\section*{Covariance of the multivariate EWMA vector and its start-up correction}

\textbf{Lecturer.} Let $X_t$ be the overlay translation error of lot $t$ on a lithography scanner. It is a column vector with two components, the errors in $x$ and in $y$, both measured from target. The exponentially weighted moving average (EWMA) vector follows from
\begin{equation}
Z_t=aX_t+bZ_{t-1},\qquad b=1-a,\qquad Z_0=0,\qquad t=1,2,\ldots
\label{rec}
\end{equation}
The premises are $0<a\le 1$, independent vectors $X_1,X_2,\ldots$, and one finite covariance matrix $\Sigma$ shared by all of them. For random vectors $U$ and $W$ I write
\begin{equation}
\mathrm{Cov}(U,W)=E\left[(U-EU)(W-EW)^{\mathsf T}\right],\qquad \mathrm{Cov}(U)=\mathrm{Cov}(U,U).
\end{equation}
The result to be derived is
\begin{equation}
\mathrm{Cov}(Z_t)=\frac{a}{2-a}\left[1-(1-a)^{2t}\right]\Sigma .
\label{result}
\end{equation}
The bracket is the start-up correction. I call it $k_t=1-b^{2t}$, and I abbreviate $\kappa=a/(2-a)$ and $V_t=\mathrm{Cov}(Z_t)$. The claim then reads $V_t=\kappa k_t\Sigma$.

\textbf{Student.} You haven't said that the mean of $X_t$ is zero. Doesn't a scanner that sits off target change the covariance?

\textbf{Lecturer.} No. The definition subtracts the mean from each vector. Taking expectations in (\ref{rec}) gives $EZ_t=aEX_t+bEZ_{t-1}$, and subtracting this from (\ref{rec}) leaves the same recursion for the centred vectors, again started at zero. So an offset moves $EZ_t$ and leaves $V_t$ as it was.

\subsection*{First derivation: add up the weights}

\textbf{Student.} Then start. Where do the individual lots enter?

\textbf{Lecturer.} Substitute the recursion into itself. One substitution gives $Z_t=aX_t+abX_{t-1}+b^2Z_{t-2}$. After $t$ steps the last term is $b^tZ_0$, which is zero, and
\begin{equation}
Z_t=a\sum_{j=0}^{t-1}b^{j}X_{t-j},
\label{sum}
\end{equation}
with $b^0=1$ also when $b=0$.

\textbf{Student.} I'd like a proof that doesn't rest on dots.

\textbf{Lecturer.} Use induction. For $t=1$ the sum is $aX_1$, which agrees with (\ref{rec}). Suppose (\ref{sum}) holds for $t-1$. Multiplying that sum by $b$ raises each power by one, so $bZ_{t-1}$ supplies the terms $j=1,\ldots,t-1$ of (\ref{sum}). The new term $aX_t$ supplies $j=0$. Hence (\ref{sum}) holds for $t$.

\textbf{Student.} Now the covariance. A sum of $t$ vectors has $t^2$ pairs of terms, not $t$.

\textbf{Lecturer.} Write all of them. Covariance is linear in each argument, so
\begin{equation}
V_t=a^2\sum_{i=0}^{t-1}\sum_{j=0}^{t-1}b^{i+j}\,\mathrm{Cov}(X_{t-i},X_{t-j}).
\label{double}
\end{equation}
For $i\ne j$ the two vectors belong to different lots. They are independent, and their covariance matrix is zero. For $i=j$ the matrix is $\Sigma$. There remain $t$ terms:
\begin{equation}
V_t=a^2\left(\sum_{j=0}^{t-1}b^{2j}\right)\Sigma .
\label{single}
\end{equation}

\textbf{Student.} You dropped the cross terms. But the $x$ and $y$ errors of one lot may be correlated. Did you drop that too?

\textbf{Lecturer.} That correlation is kept. It enters through the off-diagonal element of $\Sigma$, and $\Sigma$ stands whole in (\ref{single}). What vanished is the covariance between lots, including that between $x$ in one lot and $y$ in another.

\textbf{Student.} And why does the power double? The weight of an old lot is $b^j$.

\textbf{Lecturer.} Each surviving term pairs a vector with itself, so its weight enters twice, as $b^j\cdot b^j$. To add the terms, set $r=b^2$ and $G=1+r+\cdots+r^{t-1}$. Subtracting $rG$ from $G$ cancels all terms but the first of one and the last of the other:
\begin{equation}
(1-r)G=1-r^t .
\end{equation}
The factor on the left is $1-b^2=(1-b)(1+b)=a(2-a)$. This is positive for $0<a\le1$, so we may divide:
\begin{equation}
V_t=a^2\,\frac{1-b^{2t}}{a(2-a)}\,\Sigma=\frac{a}{2-a}\left(1-b^{2t}\right)\Sigma .
\end{equation}
That is (\ref{result}), and the first derivation is complete.

\textbf{Student.} Let me try to break it. After one lot, $Z_1=aX_1$, so the covariance must be $a^2\Sigma$.

\textbf{Lecturer.} The formula gives $\kappa(1-b^2)=\kappa a(2-a)=a^2$, as it must. Take $a=1$ as well: then $Z_t=X_t$, and the formula returns $\Sigma$ for each $t\ge1$.

\textbf{Student.} Successive values of $Z$ share most of their lots. Haven't we ignored the correlation between them?

\textbf{Lecturer.} $V_t$ describes the vector at a single $t$, so no covariance between different times appears in it. That covariance follows from (\ref{rec}), because $X_t$ is independent of $Z_{t-1}$:
\begin{equation}
\mathrm{Cov}(Z_t,Z_{t-1})=bV_{t-1}.
\label{lag}
\end{equation}
It matters for a statement about several successive values together, such as the chance of no alarm in a run of lots.

\subsection*{What the correction does on the chart}

\textbf{Student.} Show me that the bracket matters. With $a=0.05$, can't I use $\kappa\Sigma$ from the first lot on?

\textbf{Lecturer.} Since $0\le b<1$, the power $b^{2t}$ tends to zero and $V_t$ tends to $\kappa\Sigma$. For a model scanner I take an assumed standard deviation of 1.5 nm in $x$ and of 2 nm in $y$, with an assumed correlation of 0.3 between them. The standard deviation of the $x$ component of $Z_t$ is the square root of $\kappa k_t$ times that of $X_t$:
\begin{center}
\begin{tabular}{rcc}
$t$ & $k_t$ & standard deviation in $x$ (nm)\\ \hline
1 & 0.0975 & 0.0750\\
5 & 0.401 & 0.152\\
20 & 0.871 & 0.224\\
limit & 1 & 0.240
\end{tabular}
\end{center}

\textbf{Student.} How long until I may forget the bracket?

\textbf{Lecturer.} Set a tolerance $\delta$ for the missing fraction $b^{2t}$. Both logarithms below are negative, so dividing by $\ln b$ reverses the inequality, and $b^{2t}\le\delta$ becomes
\begin{equation}
t\ge\frac{\ln\delta}{2\ln b}\qquad(0<b<1,\ 0<\delta<1).
\end{equation}
For $\delta=0.01$ and $a=0.05$ the first such lot is number 45.

The approach of $V_t$ to its limit $\kappa\Sigma$ is plotted here through the standard deviation of the $x$ component of $Z_t$, for $a=0.05$ and a standard deviation of 1.5 nm in $X_t$; the curve has meaning at whole $t$ and joins these values. It climbs steeply over the first lots and then flattens. At the marked lot, number 45, it has almost merged with the limiting value.

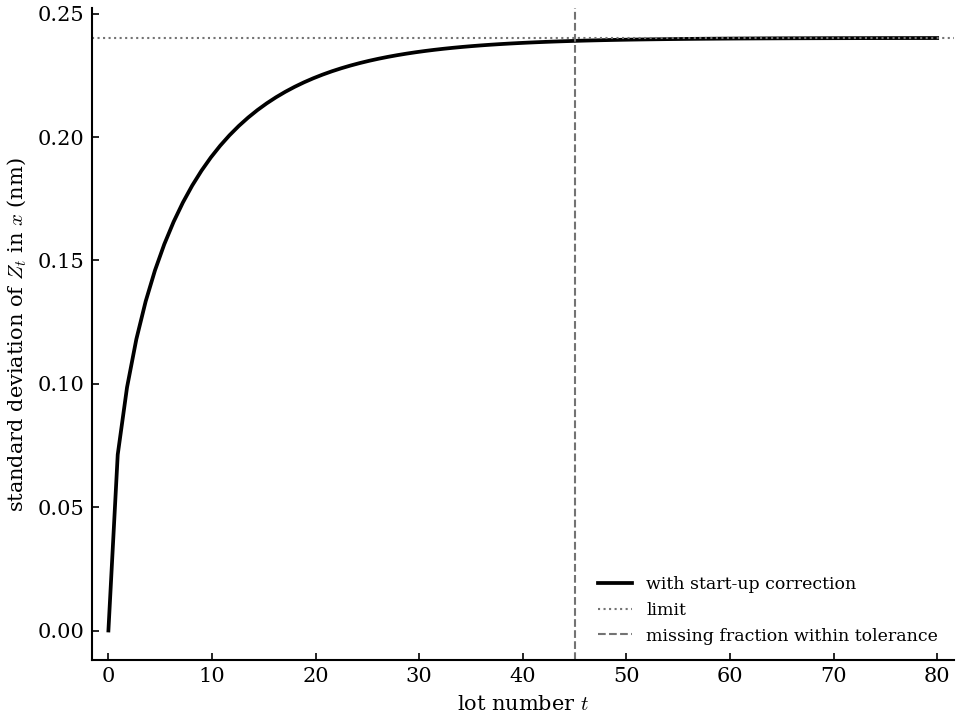

\textbf{Student.} A small covariance at the start sounds harmless. What goes wrong if I use the limit too early?

\textbf{Lecturer.} Take an invertible $\Sigma$ and an in-control mean of zero. The chart plots
\begin{equation}
T_t^2=Z_t^{\mathsf T}V_t^{-1}Z_t=\frac{1}{\kappa k_t}\,Z_t^{\mathsf T}\Sigma^{-1}Z_t .
\end{equation}
If you put $\kappa\Sigma$ in place of $V_t$, you plot $k_tT_t^2$ instead. Because $k_t<1$ for $0<a<1$, the plotted value is too small, and a shift present at the first lots is harder to see.

\textbf{Student.} Give me one lot where it changes the decision.

\textbf{Lecturer.} Let the first lot read 4 nm in $x$ and 3 nm in $y$. Then $Z_1=aX_1$ and $V_1=a^2\Sigma$, so the factors $a^2$ cancel and $T_1^2=X_1^{\mathsf T}\Sigma^{-1}X_1=7.65$. With the limiting covariance the chart shows 0.746. An assumed alarm limit of 6 lies between the two values: the corrected chart signals, and the uncorrected one stays silent.

\subsection*{Second derivation: compare with a chart already in its steady state}

\textbf{Student.} A second proof that adds up the same weights wouldn't convince me more than the first.

\textbf{Lecturer.} This one adds up no weights. It compares our chart with a second chart that sees the same lots and starts from a random vector instead of zero. The starting vector is chosen so that the covariance of the second chart doesn't change with time. The difference between the charts then yields $V_t$.

Let $S_0$ be a random vector independent of the whole sequence $X_1,X_2,\ldots$, with covariance $q\Sigma$, where the number $q\ge0$ is still open. Run the second chart by
\begin{equation}
S_t=aX_t+bS_{t-1}.
\label{second}
\end{equation}

\textbf{Student.} Where does that vector come from? The scanner never produced it.

\textbf{Lecturer.} It needn't. Take a further random vector $Y$ with covariance $\Sigma$, drawn independently of all lots, and set $S_0=\sqrt q\,Y$. Its covariance is $q\Sigma$. Adding an independent draw to the probability model doesn't alter the distribution of $X_1,\ldots,X_t$, and $Z_t$ is computed from these alone. So $V_t$ is the same with or without $S_0$.

\textbf{Student.} Fine. Now choose $q$, and don't borrow it from the first derivation.

\textbf{Lecturer.} $S_{t-1}$ is built from $S_0$ and $X_1,\ldots,X_{t-1}$, all independent of $X_t$. The cross terms vanish, and (\ref{second}) gives
\begin{equation}
\mathrm{Cov}(S_t)=a^2\Sigma+b^2\,\mathrm{Cov}(S_{t-1}).
\label{step}
\end{equation}
If $\mathrm{Cov}(S_{t-1})=q\Sigma$, the right side is $(a^2+b^2q)\Sigma$. The covariance stays put when
\begin{equation}
q=a^2+b^2q .
\end{equation}
So $(1-b^2)q=a^2$. With $1-b^2=a(2-a)$ this gives $q=a/(2-a)=\kappa$, which is positive, as a covariance factor has to be here. With this choice $\mathrm{Cov}(S_0)=\kappa\Sigma$, and (\ref{step}) carries the value from each lot to the next:
\begin{equation}
\mathrm{Cov}(S_t)=\kappa\Sigma\qquad\mbox{for all }t\ge0 .
\label{steady}
\end{equation}

\textbf{Student.} That is the covariance of your invented chart. I asked about mine.

\textbf{Lecturer.} Subtract the two. Let $D_t=S_t-Z_t$. Both charts receive the same term $aX_t$, so it cancels:
\begin{equation}
D_t=bD_{t-1},\qquad D_0=S_0,\qquad\mbox{hence}\qquad D_t=b^tS_0 .
\end{equation}
The second chart is therefore yours plus a fading memory of its start:
\begin{equation}
S_t=Z_t+b^tS_0 .
\label{split}
\end{equation}

\textbf{Student.} May I take covariances term by term? The two pieces sit in the same equation.

\textbf{Lecturer.} You may if they are uncorrelated, and they are. $Z_t$ is a function of $X_1,\ldots,X_t$, and $S_0$ is independent of these. So the covariance of the sum is the sum of the covariances. The scalar $b^t$ multiplies both factors in the definition of the covariance and comes out squared. With (\ref{steady}) on the left,
\begin{equation}
\kappa\Sigma=V_t+b^{2t}\kappa\Sigma .
\end{equation}
Solve for the unknown:
\begin{equation}
V_t=\kappa\left(1-b^{2t}\right)\Sigma=\frac{a}{2-a}\left[1-(1-a)^{2t}\right]\Sigma .
\end{equation}
This is (\ref{result}) again, and the second derivation is complete.

\textbf{Student.} So the start-up correction is a subtraction?

\textbf{Lecturer.} Yes. The steady chart has covariance $\kappa\Sigma$. A share $b^{2t}$ of it stems from the random start, and your chart, which starts from a fixed vector, lacks that share. At lot 20 with $a=0.05$ the missing share is 0.129.

\textbf{Student.} What if I start from the average of some earlier lots instead of zero?

\textbf{Lecturer.} Let that start be a random vector with covariance $C_0$, independent of the lots that follow. The difference from the chart started at zero again shrinks by $b$ per lot. The argument of (\ref{split}) then gives the covariance
\begin{equation}
V_t+b^{2t}C_0 .
\end{equation}
For the average of $n$ earlier independent lots with the same $\Sigma$, $C_0=\Sigma/n$. A fixed start other than zero has $C_0=0$ and changes the mean alone.

\subsection*{What each route assumes}

\textbf{Student.} You said ``independent'' many times. Do both routes need all of it?

\textbf{Lecturer.} Neither does. The first route uses independence once, to set $\mathrm{Cov}(X_i,X_j)=0$ for different lots in (\ref{double}). Uncorrelated lots suffice for that. In the second route, $S_{t-1}$ and $Z_t$ are linear combinations of $S_0$ and the lots. By linearity, the cross terms vanish as soon as the lots are uncorrelated with each other and with $S_0$. A normal distribution is used in neither.

\textbf{Student.} Then what if the lots are correlated? Suppose a run-to-run controller feeds the error of lot 1 into the setting for lot 2.

\textbf{Lecturer.} Model it as $X_2=e_2-gX_1$ with $0<g<1$, where $e_2$ is independent of $X_1$ and has covariance $(1-g^2)\Sigma$. Then $\mathrm{Cov}(X_2)=(1-g^2)\Sigma+g^2\Sigma=\Sigma$, so the common covariance survives. But $\mathrm{Cov}(X_1,X_2)=-g\Sigma$, and the two cross terms in (\ref{double}) remain:
\begin{equation}
V_2=a^2\left(1+b^2-2bg\right)\Sigma .
\end{equation}
For $0<a<1$ this is smaller than (\ref{result}) by $2a^2bg\Sigma$. The second route stops at (\ref{step}), since $X_2$ is now correlated with $S_1$. So uncorrelated lots are a premise of both.

\textbf{Student.} And the common $\Sigma$?

\textbf{Lecturer.} Both use it, at different places. If lot $s$ has its own covariance $\Sigma_s$, the first route still runs up to the single sum, which becomes
\begin{equation}
V_t=a^2\sum_{s=1}^{t}b^{2(t-s)}\,\Sigma_s .
\end{equation}
It loses the geometric series, and with it the closed form. The second route keeps the split (\ref{split}) but loses the steady state (\ref{steady}). Take $\Sigma_1=\Sigma$ and $\Sigma_2=4\Sigma$. The sum gives $V_2=a^2(4+b^2)\Sigma$, while the second chart moves from $\kappa\Sigma$ at lot 1 to $(\kappa+3a^2)\Sigma$ at lot 2.

\textbf{Student.} Is there any premise that one route needs and the other doesn't?

\textbf{Lecturer.} Two. The second route needs the auxiliary vector $S_0$, uncorrelated with all lots; the first refers to the lots alone. The second also needs $\kappa\ge0$, because no real factor $\sqrt q$ exists for negative $q$. The first needs just $a(2-a)\ne0$ for its division.

\textbf{Student.} Can you show a case where that matters?

\textbf{Lecturer.} Leave the range $0<a\le1$ and put $a=3$, so $b=-2$. For $t=2$ the sum (\ref{single}) gives $9(1+4)\Sigma=45\Sigma$. The closed form gives $-3(1-16)\Sigma=45\Sigma$. The first route therefore covers this case. The second doesn't, because $\kappa=-3$ and a nonzero $\Sigma$ has no steady chart with covariance $-3\Sigma$.

\textbf{Student.} Then state the two lists, so that I can check a data set against them.

\textbf{Lecturer.} Both routes assume:
\begin{itemize}
\item a constant weight $a$ and a fixed starting vector;
\item finite second moments and one covariance matrix $\Sigma$ for all lots;
\item no correlation between different lots, with any correlation between $x$ and $y$ inside a lot allowed.
\end{itemize}
The first route adds $a\ne0$ and $a\ne2$, and obtains the result from a finite geometric series. The second adds $0<a<2$ and an auxiliary start uncorrelated with the lots, and obtains the result from a steady state and a subtraction. The range $0<a\le1$ stated at the outset satisfies both conditions on $a$.